Dear colleague,

The harmonic-balance Jacobian of your passive mixer is its conversion matrix at zero frequency offset. I derive this in general, obtain it again entry by entry for one node and three harmonics, and solve that model for a gate drive at 1 GHz.

Take one node whose voltage v(t) obeys

dq/dt + i = s(t).   (1)

The current i(v, t) leaving the node and the charge q(v, t) stored on it are smooth functions of the instantaneous voltage and of time. Their explicit time dependence, which comes from the gate drive, has the period T = 2π/ω₀, as does the injected current s. With j² = −1, I expand every periodic quantity in a two-sided series and denote its coefficients by the capital letter:

p(t) = Σₘ Pₘ exp(jmω₀t),   Pₘ = (1/T) ∫₀ᵀ p(t) exp(−jmω₀t) dt.

A real voltage has V₋ₗ = Vₗ*. In differentiating I treat Vₗ and V₋ₗ as independent variables, in place of the real and imaginary parts of Vₗ. Harmonic balance keeps the voltage harmonics |l| ≤ N and requires the residuals of (1),

Fₖ = Iₖ + jkω₀Qₖ − Sₖ,   (2)

to vanish for |k| ≤ N. The Jacobian is Jₖₗ = ∂Fₖ/∂Vₗ.

Let g(t) = ∂i/∂v and c(t) = ∂q/∂v, both evaluated along the waveform v(t). Since ∂v/∂Vₗ = exp(jlω₀t), differentiation under the integral gives

∂Iₖ/∂Vₗ = (1/T) ∫₀ᵀ g(t) exp[−j(k − l)ω₀t] dt = Gₖ₋ₗ,

and in the same way ∂Qₖ/∂Vₗ = Cₖ₋ₗ. The general statement is therefore

Jₖₗ = Gₖ₋ₗ + jkω₀Cₖ₋ₗ.   (3)

The frequency factor carries the row index k, because the time derivative acts on the charge after c(t) has multiplied the voltage change.

Now take a model MOSFET, all of whose parameters are assumed. Its source is grounded, and its drain is the node, loaded to ground by a conductance g_L. The gate overdrive is Δ + u(t), with u = 2a cos ω₀t and a > 0. I assume a constant threshold and the square-law triode current β[(Δ + u)v − v²/2], with β > 0, which requires Δ + u > 0 and Δ + u − v > 0. I also assume a node capacitance c₀ + γ(u − v), linear in the gate-drain voltage, and q = 0 at v = 0. Then

i = g₀v + βw,   q = c₀v + γw,   w = uv − v²/2,   (4)

where g₀ = g_L + βΔ.

The smallest truncation that couples different harmonics is N = 1. Multiplying out w with the three amplitudes V₋₁, V₀, V₁ gives

W₋₁ = V₀(a − V₋₁),
W₀ = a(V₁ + V₋₁) − V₀²/2 − V₁V₋₁,
W₁ = V₀(a − V₁).

With Yₖ = g₀ + jkω₀c₀ and Bₖ = β + jkω₀γ, the residuals (2) are the polynomials Fₖ = YₖVₖ + BₖWₖ − Sₖ. You can differentiate them directly, without using (3). With rows and columns in the order −1, 0, 1, the Jacobian is

[ Y₋₁ − B₋₁V₀     B₋₁(a − V₋₁)    0            ]
[ B₀(a − V₁)      Y₀ − B₀V₀       B₀(a − V₋₁)  ]   (5)
[ 0               B₁(a − V₁)      Y₁ − B₁V₀    ]

To compare this with (3), differentiate (4): g = g₀ + β(u − v) and c = c₀ + γ(u − v). Their Fourier coefficients are

G₀ = g₀ − βV₀,   G₁ = β(a − V₁),   G₋₁ = β(a − V₋₁),
C₀ = c₀ − γV₀,   C₁ = γ(a − V₁),   C₋₁ = γ(a − V₋₁),

and those with |m| ≥ 2 vanish. Inserting them in (3) reproduces all nine entries of (5), whether or not the three amplitudes solve the balance equations. The middle row contains neither c₀ nor γ, because a periodic charge carries no mean current, but γ does appear in the middle column.

To see the frequency conversion, let v(t) be a periodic solution of (1) and add a small current δs = Σₖ σₖ exp(jΩₖt). Here Ωₖ = Ω₀ + kω₀, the offset Ω₀ is the intermediate frequency, and the physical signal is the real part. To first order in δs,

d(c δv)/dt + g δv = δs.

Insert δv = Σₗ xₗ exp(jΩₗt). The product c δv has the amplitude Σₗ Cₖ₋ₗxₗ at Ωₖ, and the derivative multiplies it by jΩₖ. Hence

Σₗ Aₖₗxₗ = σₖ,   Aₖₗ = Gₖ₋ₗ + jΩₖCₖ₋ₗ.   (6)

This A is the conversion matrix, and at Ω₀ = 0 it equals the Jacobian (3).

Operate the model without drain bias, s = 0. Then v = 0 solves (1), since i and q vanish there. I take Δ > 2a and c₀ > 2a|γ|, so that g and c are positive; a free disturbance of the charge c δv then decays at the rate g/c, and the driven response is the steady state. From here on let

Yₖ = g₀ + jΩₖc₀,   Mₖ = a(β + jΩₖγ).

Row k of (6) becomes

Mₖxₖ₋₁ + Yₖxₖ + Mₖxₖ₊₁ = σₖ.   (7)

For N = 1 the outer rows give xₖ = (σₖ − Mₖx₀)/Yₖ with k = ±1. Substituting these in the middle row gives

D x₀ = σ₀ − M₀(σ₁/Y₁ + σ₋₁/Y₋₁),
D = Y₀ − M₀(M₁/Y₁ + M₋₁/Y₋₁).

Write Z = A⁻¹. The down-conversion transimpedance Z₀₁ is the voltage at Ω₀ per unit current injected at Ω₁, and the up-conversion transimpedance Z₁₀ is the voltage at Ω₁ per unit current injected at Ω₀. They are

Z₀₁ = −M₀/(Y₁D),   Z₁₀ = −M₁/(Y₁D).   (8)

Their ratio is the same for every N at which A is invertible. Dividing each row k of (7) by Mₖ leaves a symmetric matrix H, with Yₖ/Mₖ on the diagonal and ones beside it. Thus Zₖₗ = (H⁻¹)ₖₗ/Mₗ with H⁻¹ symmetric, and

Z₁₀/Z₀₁ = M₁/M₀ = (β + jΩ₁γ)/(β + jΩ₀γ).   (9)

For numbers, take the drive at 1 GHz and an intermediate frequency of 50 MHz. The signal k = 1 then lies at 1.05 GHz and the image k = −1 at |Ω₋₁|/2π = 0.95 GHz. The assumed parameters are β = 5 mA/V², Δ = 0.5 V, 2a = 0.4 V, g_L = 0.5 mS, c₀ = 0.5 pF and γ = 0.2 pF/V. In millisiemens, A is

[ 3 − j2.98     1 − j0.239     0 ]
[ 1 + j0.0126     3 + j0.157     1 + j0.0126 ]
[ 0     1 + j0.264     3 + j3.30 ]

The real parts are constant along each diagonal, while the imaginary parts scale with the frequency of their row. This matrix gives D = (2.60 + j0.151) mS and |Z₀₁| = 86.2 ohm. A signal current of amplitude 0.01 mA therefore produces 0.862 mV at the intermediate frequency in the three-harmonic model.

To find the effect of the truncation, keep a larger N and inject current at Ω₀ alone. For k ≥ 1 the ratios rₖ = xₖ/xₖ₋₁ follow from (7) as

rₖ = −Mₖ/(Yₖ + Mₖrₖ₊₁),

starting from zero at k = N + 1. The ratios r₋ₖ = x₋ₖ/x₋ₖ₊₁ obey the same recursion with all indices negated. The middle row then gives Z₁₀ = r₁/[Y₀ + M₀(r₁ + r₋₁)], and (9) gives Z₀₁:

N     harmonics     |Z₀₁| in ohm     |Z₁₀| in ohm
1     3             86.186           89.129
2     5             87.043           90.016
6     13            86.976           89.946

Measured by the modulus of the complex difference, the closed form (8) departs from the result for N = 6 by 3.6 %, and the result for N = 2 departs from it by 0.087 %.

By converting in both directions you can test the row index in (3). For these parameters (9) has the modulus 1.034 and the phase +14.1°, with t = 0 at a maximum of the gate drive; for γ = 0 it equals 1. At this operating point G₋₁ = G₁ and C₋₁ = C₁, so putting the column frequency Ωₗ in place of Ωₖ in (6) would transpose A. That would exchange Z₀₁ and Z₁₀, and the model's ratio would instead have the modulus 0.9670 and the phase −14.1°.

Exchanging Z₀₁ and Z₁₀ reverses the phase of the ratio (9), which is plotted against γ for both choices of index, with the drive at 1 GHz, the intermediate frequency at 50 MHz and β = 5 mA/V². The curves hold for every N and do not depend on g₀, c₀ or the drive amplitude. They cross at γ = 0, where the capacitance is constant and the wrong index goes unnoticed, so your test needs a capacitance that the gate modulates.

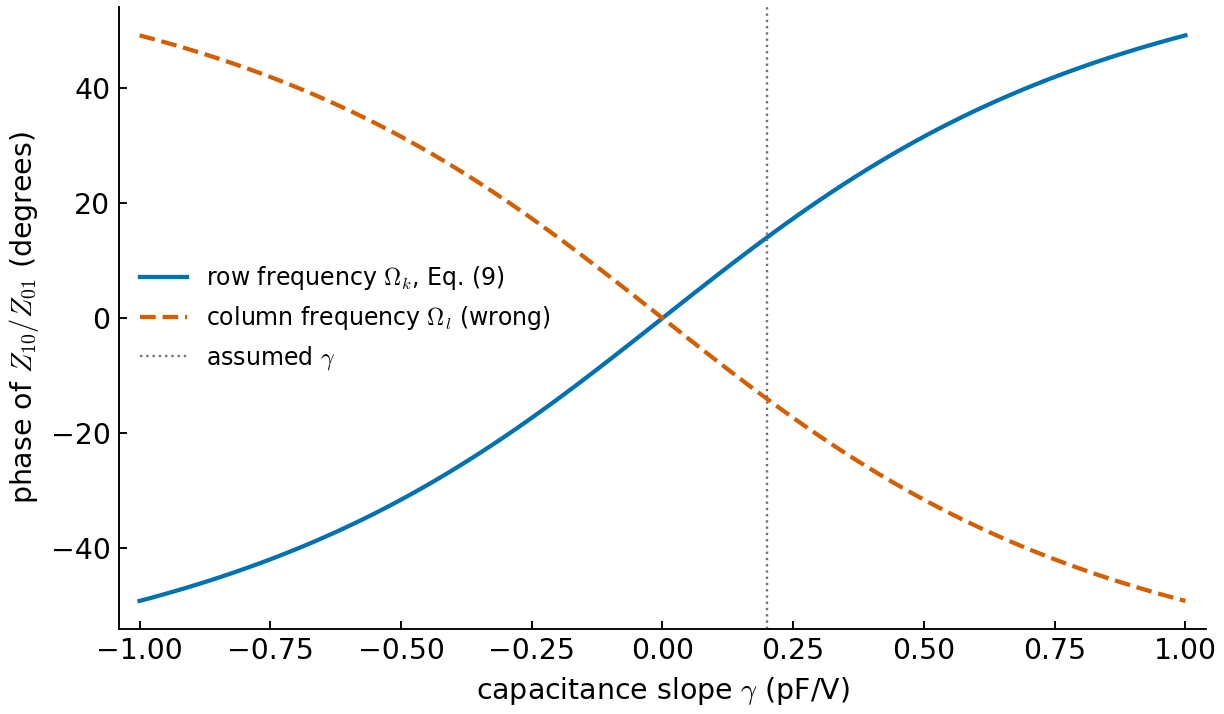

